# Subband occupation and the threshold of the second subband

**Conventions.** Electrons move freely in the $xy$ plane and are confined along $z$. Subbands are numbered $i=0,1,2,\dots$ from the bottom, so the second subband has $i=1$. Its edge lies $\Delta=E_1-E_0$ above the lowest edge. Sheet densities count electrons per area. The spin factor 2 is included in all densities, $g_v$ is the number of equivalent valleys, and $m_d$ is the density-of-states mass of one valley, equal in all subbands. The charge of an electron is $-e$, $\varepsilon$ is the full permittivity (relative value times $\varepsilon_0$), and $k$ in $kT$ is Boltzmann's constant.

## Problem 1. Electrons in one subband

Subband $i$ has energies $E_i+\hbar^2q^2/2m_d$, with $q$ the in-plane wave number. Find its density at temperature $T$ and Fermi level $E_F$.

**Solution.** A circle of radius $q$ holds, per area,

$$2g_v\frac{\pi q^2}{(2\pi)^2}=\frac{g_vq^2}{2\pi}$$

states. With $\epsilon=\hbar^2q^2/2m_d$ this is $D\epsilon$, where

$$D=\frac{g_vm_d}{\pi\hbar^2}.$$

The density of states per area is therefore the constant $D$ above the subband edge. Filling it with the Fermi function gives

$$n_i=D\int_0^\infty\frac{d\epsilon}{1+e^{(E_i+\epsilon-E_F)/kT}}.$$

The integrand is the derivative of $-kT\ln[1+e^{(E_F-E_i-\epsilon)/kT}]$, which vanishes at the upper limit. Hence

$$n_i=D\,kT\ln\!\left[1+e^{(E_F-E_i)/kT}\right],\qquad n_s=\sum_i n_i .$$

Each term rises with $E_F$. For given edges, $n_s$ thus fixes one value of $E_F$.

## Problem 2. The threshold at zero temperature

Take $T\to0$. At which $n_s$ does the second subband start to fill?

**Solution.** For $E_F>E_i$ the exponential dominates the bracket, and $n_i\to D(E_F-E_i)$. For $E_F<E_i$ the logarithm tends to zero, and $n_i\to0$.

While $E_0<E_F<E_1$, all electrons are in subband 0:

$$E_F-E_0=\frac{n_s}{D}.$$

Filling of subband 1 starts when $E_F$ reaches $E_1$:

$$n_s=D\,\Delta=\frac{g_vm_d}{\pi\hbar^2}(E_1-E_0).$$

The electrons contribute to the potential that sets $\Delta$, so $\Delta$ depends on $n_s$. The condition is an equation for the density,

$$n_{th}=D\,\Delta(n_{th}).$$

At the onset subband 1 is still empty. The potential needed for $\Delta(n_{th})$ is thus the one with all electrons in subband 0.

The same reasoning gives a test for any density. Put all electrons in subband 0 and compute $\Delta$. If $D\Delta>n_s$, then $E_F<E_1$ and the assumed filling is consistent. If $D\Delta<n_s$, it is not.

## Problem 3. Two subbands at finite temperature

Keep two subbands with given $\Delta$. Find $E_F$ from $n_s$. Then find $n_1$ at the density $n_s=D\Delta$ for $kT\ll\Delta$.

**Solution.** Define

$$u=e^{(E_F-E_0)/kT},\qquad p=e^{-\Delta/kT},\qquad \nu=\frac{n_s}{D\,kT}.$$

The sum of the two logarithms becomes a product,

$$(1+u)(1+pu)=e^{\nu},$$

which is the quadratic $pu^2+(1+p)u+1-e^\nu=0$. Its positive root is

$$u=\frac{\sqrt{(1-p)^2+4pe^{\nu}}-1-p}{2p}.$$

At $n_s=D\Delta$ one has $e^\nu=1/p$. Then $s=pu=e^{(E_F-E_1)/kT}$ is

$$s=\tfrac12\left[\sqrt{(1-p)^2+4}-1-p\right]\;\to\;\frac{\sqrt5-1}{2}\qquad(p\to0).$$

The density in the second subband follows from $n_1=D\,kT\ln(1+s)$:

$$n_1\to D\,kT\,\ln\frac{1+\sqrt5}{2}.$$

The logarithm equals 0.481. At the density where filling starts at $T=0$, a warm gas already holds this multiple of $D\,kT$ in the second subband. Its Fermi level lies below $E_1$, because $s<1$.

## Problem 4. The potential made by the electrons

The semiconductor fills $z>0$, and an infinite barrier stands at $z=0$. Subband 0 is described by the trial function

$$\psi(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2}.$$

Deeper in the crystal, beyond the electron layer, lies fixed negative charge of sheet density $N_d$ in units of $e$. Below it the field vanishes. The balancing positive charge lies at $z\le0$. Find the potential energy $V(z)$ with all $n_s$ electrons in subband 0.

**Solution.** The model keeps the classical (Hartree) potential and leaves out exchange, correlation and image charges. Let $t=bz$. The fraction of electrons beyond $z$ is

$$P(t)=\int_t^\infty\frac{y^2}{2}e^{-y}\,dy=e^{-t}\left(1+t+\frac{t^2}{2}\right).$$

Gauss's law, applied between $z$ and the field-free depth, gives the slope of the electron energy:

$$\frac{dV}{dz}=\frac{e^2}{\varepsilon}\left[N_d+n_sP(bz)\right].$$

The slope is positive, so the electrons are pressed against the barrier. With $V(0)=0$ and $r=N_d/n_s$, integration gives

$$V=\frac{e^2n_s}{\varepsilon b}\left[U(t)+rt\right],\qquad U(t)=3-e^{-t}\left(3+2t+\frac{t^2}{2}\right).$$

## Problem 5. The width of the layer

Find the $b$ that minimises the total energy at fixed $n_s$ and $N_d$. Let the mass be isotropic, $m_z=m_d=m$.

**Solution.** The kinetic energy per electron is

$$\frac{\hbar^2}{2m}\int_0^\infty\left(\frac{d\psi}{dz}\right)^2dz=\frac{\hbar^2b^2}{8m}.$$

The electrostatic energy per area is $\frac{\varepsilon}{2}\int F^2dz$ with the field $F=(e/\varepsilon)(N_d+n_sP)$. This form counts each pair of electrons once. The square has three parts:

- The term in $N_d^2$ does not depend on $b$.
- The cross term needs $\int_0^\infty P\,dt=3$.
- The term in $n_s^2$ needs $\int_0^\infty P^2dt=33/16$.

The field at $z<0$ is fixed by the total charges and does not depend on $b$ either. Per electron, up to a constant,

$$\mathcal E(b)=\frac{\hbar^2b^2}{8m}+\frac{e^2}{\varepsilon b}\left(3N_d+\frac{33}{32}n_s\right).$$

This grows without bound for $b\to0$ and for $b\to\infty$, and its derivative has one zero. The minimum is at

$$b^3=\frac{12me^2}{\hbar^2\varepsilon}\left(N_d+\frac{11}{32}n_s\right)=\frac{2me^2n_s}{\hbar^2\varepsilon}\,\kappa,\qquad \kappa=6r+\frac{33}{16}.$$

The mean distance from the barrier is $3/b$.

## Problem 6. Levels in the self-consistent potential

Find the subband edges in the potential of Problem 4 with the $b$ of Problem 5.

**Solution.** Self-consistency here means that the density belongs to the trial family and minimises the total energy. The edges are the eigenvalues of the potential which that density makes.

Measure energy in units of $\hbar^2b^2/2m$. The potential then has the prefactor

$$\frac{e^2n_s}{\varepsilon b}\cdot\frac{2m}{\hbar^2b^2}=\frac1\kappa,$$

and the Schrödinger equation becomes

$$-\frac{d^2\phi}{dt^2}+\frac{U(t)+rt}{\kappa}\,\phi=w\,\phi,\qquad\phi(0)=0,\qquad E_i=\frac{\hbar^2b^2}{2m}w_i(r).$$

Material and density have dropped out, and $r$ alone remains.

Expand $\phi$ in the ten functions $\chi_j=t^{j+1}e^{-t/2}$, $j=0,\dots,9$. With $l=i+j+2$ the matrix elements are

$$\langle\chi_i|\chi_j\rangle=l!,\qquad\langle\chi_i|t|\chi_j\rangle=(l+1)!,$$

$$\left\langle\chi_i\left|-\tfrac{d^2}{dt^2}\right|\chi_j\right\rangle=(i+1)(j+1)(i+j)!-\frac{l!}{4},$$

$$\langle\chi_i|U|\chi_j\rangle=l!\left\{3-\frac{1}{2^{l+1}}\left[l+4+\frac{(l+1)(l+2)}{8}\right]\right\}.$$

Dividing each $\chi_j$ by its norm $\sqrt{(2j+2)!}$ changes no eigenvalue.

For an assumed ratio $r=$ 0.1, the generalised eigenvalue problem gives

- $w_0=$ 1.120,
- $w_1=$ 1.496,
- $w_1-w_0=$ 0.3765.

Two checks:

- The trial function has the expectation value $\frac14+(\frac{33}{16}+3r)/\kappa=$ 1.137. The lowest eigenvalue lies below it, as the variational theorem requires, since the trial function is $\chi_0$ up to its norm.
- Finite differences with step 0.2 in $t$ and a wall at $t=$ 30.2 give $w_1-w_0=$ 0.3766.

## Problem 7. Solving for the threshold density

Solve $n_{th}=D\Delta(n_{th})$ at fixed $r$.

**Solution.** Write $\delta w=w_1-w_0$. Since $D=g_vm/\pi\hbar^2$, the mass cancels in

$$D\Delta=\frac{g_vm}{\pi\hbar^2}\cdot\frac{\hbar^2b^2}{2m}\,\delta w=\frac{g_vb^2}{2\pi}\,\delta w.$$

Introduce the effective Bohr radius

$$a_B=\frac{4\pi\varepsilon\hbar^2}{me^2},\qquad\text{so that}\qquad b^3=\frac{8\pi\kappa n_s}{a_B}.$$

The spacing therefore grows as $n_s^{2/3}$ at fixed $r$. Setting $n_s=D\Delta=n_{th}$ gives

$$n_{th}^{1/3}=\frac{g_v\,\delta w}{2\pi}\left(\frac{8\pi\kappa}{a_B}\right)^{2/3},$$

and the cube is

$$n_{th}=\frac{8g_v^3}{\pi a_B^2}\,\kappa^2\,\delta w^3 .$$

At fixed $r$ and $g_v$ the threshold scales as $m^2/\varepsilon^2$. For any other density with the same $r$,

$$\frac{n_s}{D\Delta(n_s)}=\left(\frac{n_s}{n_{th}}\right)^{1/3}.$$

At $T=0$ subband 0 holds all electrons consistently for $n_s<n_{th}$.

## Problem 8. An AlGaN/GaN gas at zero temperature

An AlGaN/GaN interface normal to the $c$ axis holds $n_s=$ 10¹³ cm$^{-2}$. Is the second subband occupied at $T=0$?

**Data.** The relative permittivity of GaN along $c$ is 10.4 (compiled value at 300 K, Ioffe Institute). It is used at both temperatures. The mass $m=$ 0.2 $m_e$ and the valley number $g_v=$ 1 are assumed, and $r=$ 0.1 is kept from Problem 6. The barrier stays infinite. The results belong to this model.

**Solution.** The basic quantities are

- $a_B=$ 2.75 nm,
- $D=$ 8.35 × 10¹³ eV$^{-1}$ cm$^{-2}$,
- $N_d=rn_s=$ 1.00 × 10¹² cm$^{-2}$, which makes a background field $eN_d/\varepsilon=$ 1.74 × 10⁷ V/m,
- $3/b=$ 2.23 nm, the mean distance of the electrons from the barrier.

With all electrons in subband 0, the two energies to compare are

$$E_F-E_0=\frac{n_s}{D}\qquad\text{and}\qquad\Delta=\frac{\hbar^2b^2}{2m}\,\delta w .$$

The first is 120 meV, the second 130 meV. The Fermi level lies below $E_1$, so the second subband is empty at $T=0$.

The line $n_s/D$ runs below the spacing $\Delta$ at low density and crosses it at $n_{th}=$ 1.27 × 10¹³ cm$^{-2}$, to the right of the given density. Both energies are plotted against $n_s$ with all electrons placed in subband 0, at fixed $r=$ 0.1, $m=$ 0.2 $m_e$, $g_v=$ 1 and relative permittivity 10.4. Beyond the crossing $n_s/D$ exceeds $\Delta$, and this filling is no longer consistent.

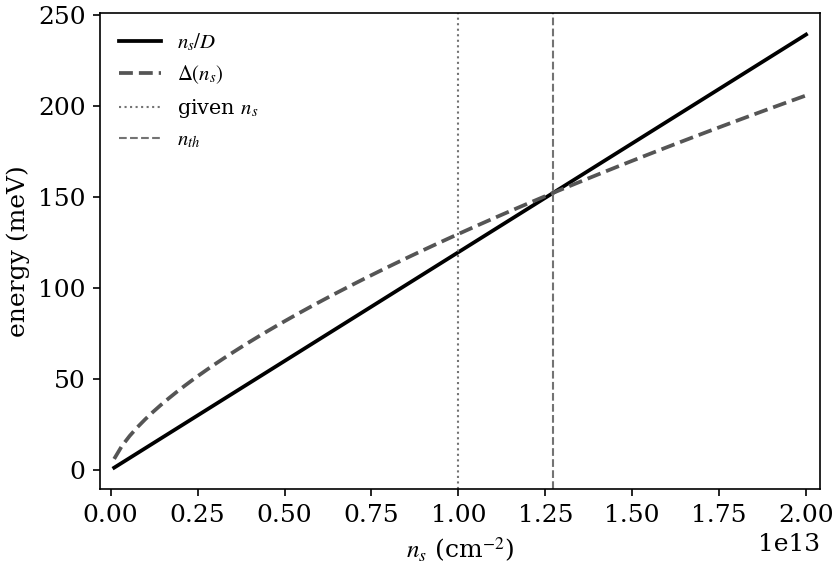

The formula of Problem 7 gives the threshold for this $r$ and for two other assumed ratios. Each row describes a gas exactly at its own threshold, with $N_d=rn_{th}$.

| $r$ | $\delta w$ | $n_{th}$ (cm$^{-2}$) | $N_d$ at threshold (cm$^{-2}$) |
|---|---|---|---|
| 0.05 | 0.337 | 7.17 × 10¹² | 3.58 × 10¹¹ |
| 0.1 | 0.377 | 1.27 × 10¹³ | 1.27 × 10¹² |
| 0.2 | 0.418 | 2.62 × 10¹³ | 5.23 × 10¹² |

Among these rows the threshold rises with $r$. The given gas has $n_s/n_{th}=$ 0.786 for $r=$ 0.1.

## Problem 9. The same gas at room temperature

Find the occupation of the subbands at $T=$ 300 K.

**Solution.** Two premises are added. The potential is held at the form found for $T=0$ at the same $n_s$, so the edges do not respond to the thermal transfer of electrons. The sum over subbands keeps $i=0$ to $3$.

The thermal energy is $kT=$ 25.9 meV, and $\nu=n_s/(D\,kT)=$ 4.63.

*Two subbands.* The root of Problem 3 gives $E_F-E_0=$ 110 meV and $n_1=$ 8.16 × 10¹¹ cm$^{-2}$.

*Four subbands.* Now $x=(E_F-E_0)/kT$ solves

$$\sum_{i=0}^{3}\ln\!\left[1+e^{x-(E_i-E_0)/kT}\right]=\nu .$$

The root is $x=$ 4.21, or $E_F-E_0=$ 109 meV. It is lower than with two subbands, because the added levels take up electrons at the same $n_s$. The occupations are

| $i$ | $E_i-E_0$ (meV) | $n_i$ (cm$^{-2}$) | share of $n_s$ (%) |
|---|---|---|---|
| 0 | 0 | 9.12 × 10¹² | 91.2 |
| 1 | 130 | 7.94 × 10¹¹ | 7.94 |
| 2 | 194 | 7.86 × 10¹⁰ | 0.786 |
| 3 | 247 | 1.02 × 10¹⁰ | 0.102 |

The Fermi level still lies below $E_1$, yet the second subband holds 7.94 × 10¹¹ cm$^{-2}$. The condition $n_s=D\Delta$ marks the onset of filling at $T=0$. At 300 K the logarithmic sum gives the second subband a finite density below that onset.